**The line under comment.** An isolated oxide sphere in oxygen-supersaturated silicon grows as

$$r^2=r_0^2+kt,\qquad k=\frac{2D(C_O-C_i)}{C_p-C_i}.$$

Here $r_0$ is the radius at $t=0$, $D$ the oxygen diffusivity, $C_O$ the concentration far away, $C_i$ that in the silicon at the interface and $C_p$ that inside the oxide. Concentrations count oxygen atoms per volume. The premises are constant $D$, $C_O$, $C_i$ and $C_p$, silicon at rest, and a quasi-steady oxygen field.

**The exercise.** Two model wafers, A and B, are held at 800 °C. The mean radii below are made up for the exercise and rounded as data are.

| Wafer | $C_O$ (cm$^{-3}$) | $r_1$ at 1 h (nm) | $r_2$ at 4 h (nm) |
|---|---|---|---|
| A | 7 × 10¹⁷ | 1.97 | 2.96 |
| B | 4 × 10¹⁷ | 1.75 | 2.35 |

Each radius has an independent standard uncertainty $s=$ 0.01 nm, rounding included. The oxide concentration is assumed to be $C_p=$ 4.5 × 10²² cm$^{-3}$. Both wafers share $D$ and $C_i$, but may differ in $r_0$. Find $D$, $C_i$ and both initial radii, with their uncertainties.

**Beside "quasi-steady": where does one factor of $r$ come from?** With the time derivative dropped, the field at distance $\rho$ from the centre obeys $(\rho^2C')'=0$. The two boundary values give

$$C(\rho)=C_O-(C_O-C_i)\frac{r}{\rho},\qquad C'(r)=\frac{C_O-C_i}{r}.$$

The gradient at the interface therefore falls as the sphere grows.

**Beside the denominator: why $C_p-C_i$ and not $C_p$?** When the radius grows by $dr$, the sphere takes in a shell that already holds oxygen at concentration $C_i$. Diffusion has to supply the difference:

$$(C_p-C_i)\frac{dr}{dt}=D\,\frac{C_O-C_i}{r}.$$

Multiplying by $2r$ and integrating from $r_0$ gives the parabolic law.

**Beside "two wafers": why is one not enough?** Plotting $r^2$ against $t$ for one wafer gives an intercept and a slope. The slope fixes a single combination of $D$ and $C_i$, so a second oxygen content is needed. From each pair of radii,

$$k=\frac{r_2^2-r_1^2}{t_2-t_1},\qquad r_0^2=\frac{t_2r_1^2-t_1r_2^2}{t_2-t_1}.$$

The slopes are $k_A=$ 1.63 nm² per hour and $k_B=$ 0.820 nm² per hour.

**Beside the inversion: the missing algebra.** Let $C_A$ and $C_B$ be the two values of $C_O$, and $\Delta=C_A-C_B$. The ratio $k_A/k_B=(C_A-C_i)/(C_B-C_i)$ contains neither $D$ nor $C_p$. Solving it for $C_i$, and then using $k_A-k_B=2D\Delta/(C_p-C_i)$, gives

$$C_i=\frac{C_Bk_A-C_Ak_B}{k_A-k_B},\qquad D=\frac{k_A(C_p-C_B)-k_B(C_p-C_A)}{2\Delta}.$$

Solving the ratio $k_A/k_B$ for $C_i$ amounts to extending a straight line through two points down to $k=0$. The plot shows $k$ against $C_O$, with $C_p=$ 4.5 × 10²² cm$^{-3}$ and the inferred $D=$ 1.68 × 10⁻¹³ cm²/s and $C_i$ held fixed; the points are the slopes of the two wafers. The line crosses zero at $C_i=$ 9.5 × 10¹⁶ cm$^{-3}$, and its steepness, $2D/(C_p-C_i)$, then fixes $D$.

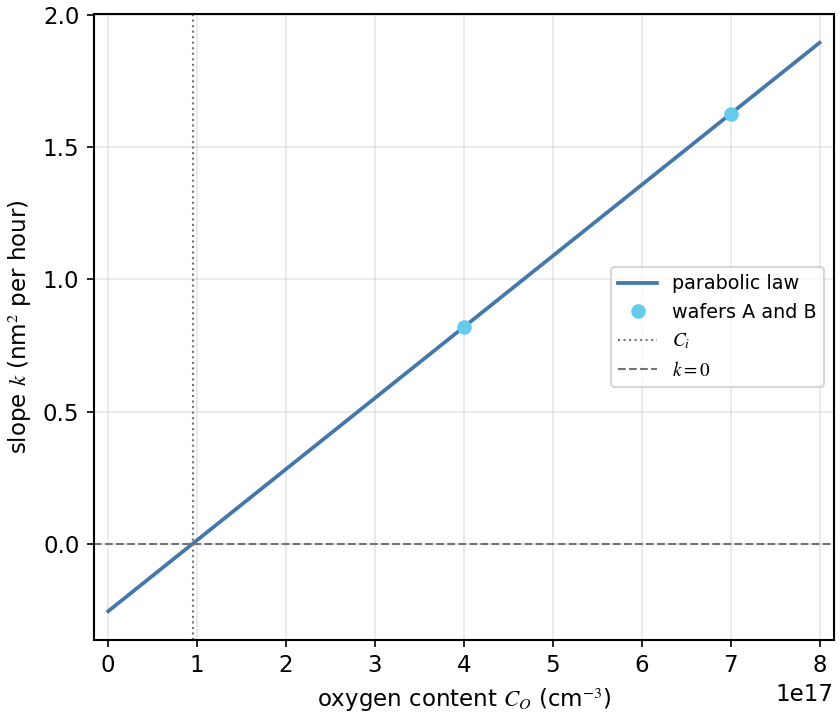

**Beside "uncertainty": how do the radii carry through?** To first order, an error $\delta r$ changes $r^2$ by $2r\,\delta r$. Independent errors add in squares, so for each wafer

$$u(k)=\frac{2s\sqrt{r_1^2+r_2^2}}{t_2-t_1},\qquad u(r_0)=\frac{s\sqrt{t_2^2r_1^2+t_1^2r_2^2}}{(t_2-t_1)\,r_0}.$$

Differentiating the inverted formulas, with $u_A=u(k_A)$ and $u_B=u(k_B)$, gives

$$u(C_i)=\frac{\Delta\sqrt{k_B^2u_A^2+k_A^2u_B^2}}{(k_A-k_B)^2},$$

$$u(D)=\frac{\sqrt{(C_p-C_B)^2u_A^2+(C_p-C_A)^2u_B^2}}{2\Delta}.$$

Both $C_i$ and $D$ rise with $k_A$ and fall with $k_B$, so their errors are positively correlated.

**Beside the answer.**

| Parameter | Inferred value | Standard uncertainty |
|---|---|---|
| $C_i$ (cm$^{-3}$) | 9.5 × 10¹⁶ | 1.7 × 10¹⁶ |
| $D$ (cm²/s) | 1.68 × 10⁻¹³ | 6.4 × 10⁻¹⁵ |
| $r_0$, wafer A (nm) | 1.50 | 0.02 |
| $r_0$, wafer B (nm) | 1.50 | 0.02 |

These are parameters of the model. By the formulas above, $D$ depends on the assumed $C_p$, while $C_i$ and both $r_0$ do not.

**Beside "independent": what do shared errors do?** If every radius is too large by a factor $1+\epsilon$, both slopes gain $(1+\epsilon)^2$. Then $D$ gains the same factor, while $C_i$ is unchanged. An error $\delta C_p$ also leaves $C_i$ alone and shifts $D$ by $D\,\delta C_p/(C_p-C_i)$. If both oxygen contents carry a common factor $f$, the inferred $C_i$ is multiplied by $f$ and $D$ by $(C_p-fC_i)/[f(C_p-C_i)]$.

**Beside "limit": which quantity must be small?** For $r_0=0$ the full diffusion equation has a solution with $r=2\lambda\sqrt{Dt}$. Its field is $C=C_O-(C_O-C_i)F(\eta)/F(\lambda)$, where $\eta=\rho/(2\sqrt{Dt})$ and $F(\eta)=e^{-\eta^2}/\eta-\sqrt\pi\,\mathrm{erfc}\,\eta$. The interface balance then requires

$$\frac{C_O-C_i}{C_p-C_i}=2\lambda^2\left(1-\sqrt\pi\,\lambda e^{\lambda^2}\mathrm{erfc}\,\lambda\right).$$

As $\lambda\to0$ the bracket tends to 1 and $r^2=4\lambda^2Dt$ becomes the parabolic law with $r_0=0$. The left side is thus the small quantity. With the inferred $C_i$ and wafer A's oxygen content, the full slope for a start from zero radius exceeds the quasi-steady one by 0.46 %, which is less than the relative uncertainty of $k_A$, 1.5 %.